# Appendix: Limits and scaling of the ideality factor of a saddle-point patch

## Model and conventions

A circular patch of radius $R$ lies in the interface between a metal and a uniformly doped n-type semiconductor. Its barrier is lower than the background barrier $\Phi_0$ by $\Delta>0$. Barriers and electron potential energies are divided by the elementary charge $q$ and given in volts. Forward bias is $V_a>0$, the background band bending is $V_b=V_{b0}-V_a$, and $\beta=q/(k_BT)$. With total permittivity $\varepsilon$ and donor density $N$,

$$\eta=\frac{\varepsilon}{qN},\qquad W=\sqrt{2\eta V_b},\qquad F=\frac{W}{\eta}=\sqrt{\frac{2V_b}{\eta}} .$$

Here $W$ is the depletion width and $F$ the background field at the interface.

The premises are a space charge unaltered by the patch, a patch potential that solves Laplace's equation in the half-space, bias-independent $\Phi_0$ and $\Delta$, and thermionic emission without image force or tunnelling. On the patch axis, at depth $z$, the potential energy is $U=\Phi_0-L$ with

$$L(z)=Fz-\frac{z^2}{2\eta}+\Delta\left[1-\frac{z}{\sqrt{z^2+R^2}}\right].$$

A pinched-off patch has a maximum of $U$ at some depth $z_s>0$. This point is a saddle, because $U$ rises away from the axis. The barrier there is $\Phi_0-\delta$, with $\delta=L(z_s)$.

## Dimensional analysis

For $\beta V_a\gg1$ the ideality factor of the patch is a function of $V_b,\Delta,R,\eta$ and $\beta$. Their units are built from volt and length, so three dimensionless groups remain: $R/W$, $\Delta/(2V_b)$ and $\beta V_b$.

For $\beta V_a\gg1$ the patch current is $I\propto A_{\rm eff}\,e^{\beta(V_a-\Phi_0+\delta)}$, where $A_{\rm eff}$ is the effective area. The ideality factor is defined by $1/n=\beta^{-1}\,d\ln I/dV_a$. Since $dV_b=-dV_a$,

$$\frac1n=1-\frac{d\delta}{dV_b}-\frac1\beta\frac{d\ln A_{\rm eff}}{dV_b}.$$

At the saddle $L'(z_s)=0$, so the shift of $z_s$ does not contribute to $d\delta/dV_b$. In $L$ the bias enters through $F$ alone, and $dF/dV_b=1/W$. Hence

$$\frac{d\delta}{dV_b}=\frac{z_s}{W}.$$

The barrier part of $1-1/n$ is the saddle depth in units of the depletion width.

## Small patch: the leading law

For $R\ll z_s\ll W$, $L\simeq Fz+\Delta R^2/(2z^2)$. Its minimum lies at $z_0=(\Delta R^2/F)^{1/3}$ and has the value

$$\delta_0=\tfrac32Fz_0=\gamma\left(\frac{V_b}{\eta}\right)^{1/3},\qquad \gamma=3\left(\frac{\Delta R^2}{4}\right)^{1/3}.$$

With the effective area held constant,

$$\boxed{\frac1n=1-x_0,\qquad x_0=\frac{z_0}{W}=\frac{\gamma}{3\,\eta^{1/3}V_b^{2/3}}=\left(\frac{\Delta R^2}{4\eta V_b^2}\right)^{1/3}}$$

Thus $1-1/n$ scales as $\Delta^{1/3}R^{2/3}(N/\varepsilon)^{1/3}V_b^{-2/3}$. An eightfold doping doubles it at fixed $V_b$. Forward bias lowers $V_b$ and raises $n$.

## Leading corrections

**Finite radius and field curvature.** Put $x=z_s/W$ and $s=R^2/z_0^2=(FR/\Delta)^{2/3}$. The condition $L'(z_s)=0$ becomes

$$(1-x)\left(x^2+s\,x_0^2\right)^{3/2}=x_0^3 .$$

With $x=x_0y$ this reads $y^2+s=(1-x_0y)^{-2/3}$. Expansion in $x_0$ at fixed $s<1$ gives $y=\sqrt{1-s}+x_0/3$, so

$$\frac{z_s}{W}=x_0\sqrt{1-s}+\frac{x_0^2}{3}+O(x_0^3).$$

For small $s$ the finite radius reduces the leading term by the fraction $s/2$. The curvature of the background potential raises it by the fraction $x_0/3$.

**Effective area.** At distance $\rho$ from the axis the small-patch term is $-\Delta R^2z/[2(z^2+\rho^2)^{3/2}]$. Near the saddle this adds $3\Delta R^2\rho^2/(4z_0^4)$ to $U$. The depth of the ridge shifts at order $\rho^2$, which changes its height at order $\rho^4$. The Gaussian integral over the ridge gives

$$A_{\rm eff}=\frac{4\pi z_0^4}{3\beta\Delta R^2}=\frac{4\pi z_0}{3\beta F}\propto V_b^{-2/3},$$

and its bias dependence adds $2/(3\beta V_b)$ to $1/n$. Relative to $x_0$ this is $2/(\beta\delta_0)$, since $\delta_0=3V_bx_0$. The mean square of $\rho$ in the Gaussian, divided by $z_0^2$, is also $2/(\beta\delta_0)$. Constant area and the Gaussian evaluation therefore rest on the same condition, $\beta\delta_0\gg2$.

Together, to first order in each correction,

$$\frac1n=1-x_0\sqrt{1-s}-\frac{x_0^2}{3}+\frac{2}{3\beta V_b}.$$

## Large patch and crossovers

The slope $L'(0)=F-\Delta/R$ changes sign at the pinch-off radius $R_p=\Delta/F$, where $s=1$. When curvature is dropped, a patch with $R>R_p$ has $L'>0$ at every depth. Its axial barrier then sits at the interface, $\delta=\Delta$ is independent of bias, and the barrier part of $1-1/n$ vanishes.

Between the two limits $x_0=\Delta s/(2V_b)$. To leading order in $\Delta/(2V_b)$ the barrier part is

$$\frac{z_s}{W}=\frac{\Delta}{2V_b}\,s\sqrt{1-s},\qquad s=\left(\frac{R}{R_p}\right)^{2/3}.$$

It grows as $R^{2/3}$ for small patches, peaks at $s=2/3$ with the value $\Delta/(3\sqrt3\,V_b)$, and falls as $\sqrt{1-s}$ towards pinch-off.

At low band bending the curvature sets another limit. For $R\ll z_s$ the saddle condition is $(1-x)x^3=x_0^3$, whose left side has the maximum $3^3/4^4$ at $x=3/4$. A saddle therefore requires $V_b>V_c$, with

$$V_c=\left(\frac43\right)^{3/2}R\sqrt{\frac{\Delta}{\eta}} .$$

The thermal crossover $\beta\delta_0=2$ lies at the radius

$$R_T=\left[\frac{4\eta}{\Delta V_b}\left(\frac{2}{3\beta}\right)^3\right]^{1/2}.$$

At fixed $R$ it lies at the temperature $T_x=q\delta_0/(2k_B)$.

## Numbers for a model drift-layer diode

The model stands for a diode of the Ni/4H-SiC drift-layer kind. It has an assumed relative permittivity of 10, an assumed zero-bias band bending of 1.4 V, and an assumed patch with $\Delta$ = 0.8 V and $R$ = 10 nm. The conditions are $N$ = 10¹⁶ cm$^{-3}$, $T$ = 300 K and $V_a$ = 0.4 V. All results below belong to this model.

The band bending is $V_b$ = 1 V, the depletion width 332 nm and the leading saddle depth $z_0$ = 23.7 nm. The leading barrier lowering $\delta_0$ is 0.214 V.

| Contribution to $1-1/n$ | Value |
|---|---|
| Leading law, $x_0$ | 0.0713 |
| Finite radius, $-x_0(1-\sqrt{1-s})$ | −0.00666 |
| Field curvature, $+x_0^2/3$ | 0.00169 |
| Effective area, $-2/(3\beta V_b)$ | −0.0172 |

The leading law gives $n$ = 1.077, and the sum of all four terms gives $n$ = 1.052. The area term is the largest of the three corrections in this model. A numerical root of the full saddle condition gives $z_s/W$ = 0.0664, and the expansion agrees with it to within one percent.

The saddle depth $z_s/W$ is plotted against the patch radius $R$ up to just below pinch-off, with $\Delta$ = 0.8 V, $V_b$ = 1 V, $N$ = 10¹⁶ cm$^{-3}$ and a relative permittivity of 10 held fixed. The leading law follows the full saddle condition for small patches but keeps rising where the full result passes through a maximum. The form $x_0\sqrt{1-s}$, which omits field curvature, also has a maximum but falls towards zero at pinch-off, while the full saddle depth stays finite there.

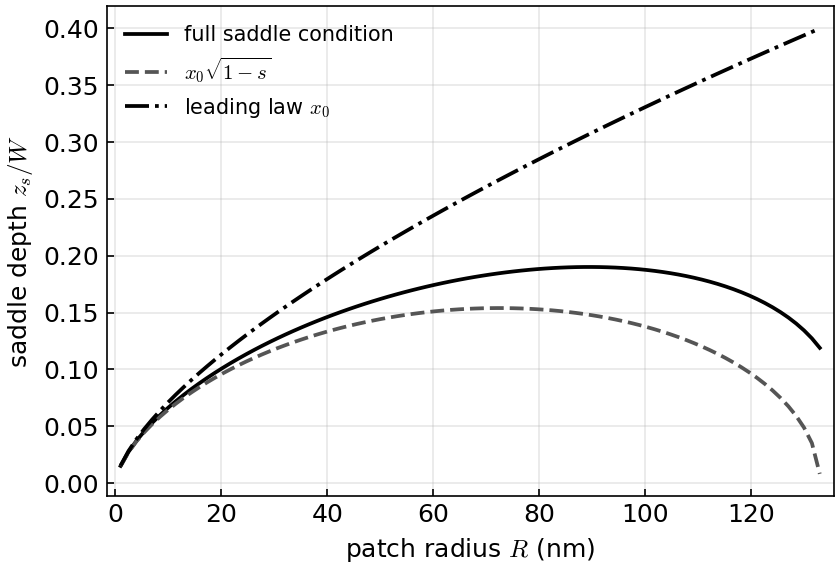

Each crossover below follows from varying one quantity while the others keep their model values.

| Crossover | Condition | Value |
|---|---|---|
| Radius, pinch-off | $R_p=\Delta\sqrt{\eta/(2V_b)}$ | 133 nm |
| Doping, pinch-off | $N_p=\varepsilon\Delta^2/(2qV_bR^2)$ | 1.77 × 10¹⁸ cm$^{-3}$ |
| Patch depth, pinch-off | $\Delta_p=R\sqrt{2V_b/\eta}$ | 0.0602 V |
| Band bending, pinch-off | $V_p=\eta\Delta^2/(2R^2)$ | 177 V |
| Band bending, loss of saddle | $V_c$ | 0.0586 V |
| Radius, thermal | $R_T$ | 1.19 nm |
| Temperature, thermal | $T_x$ | 1240 K |

The leading law thus belongs to the window $R_T\ll R\ll R_p$ with $V_b\gg V_c$. The model patch lies between the two radii, and its band bending lies between $V_c$ and $V_p$.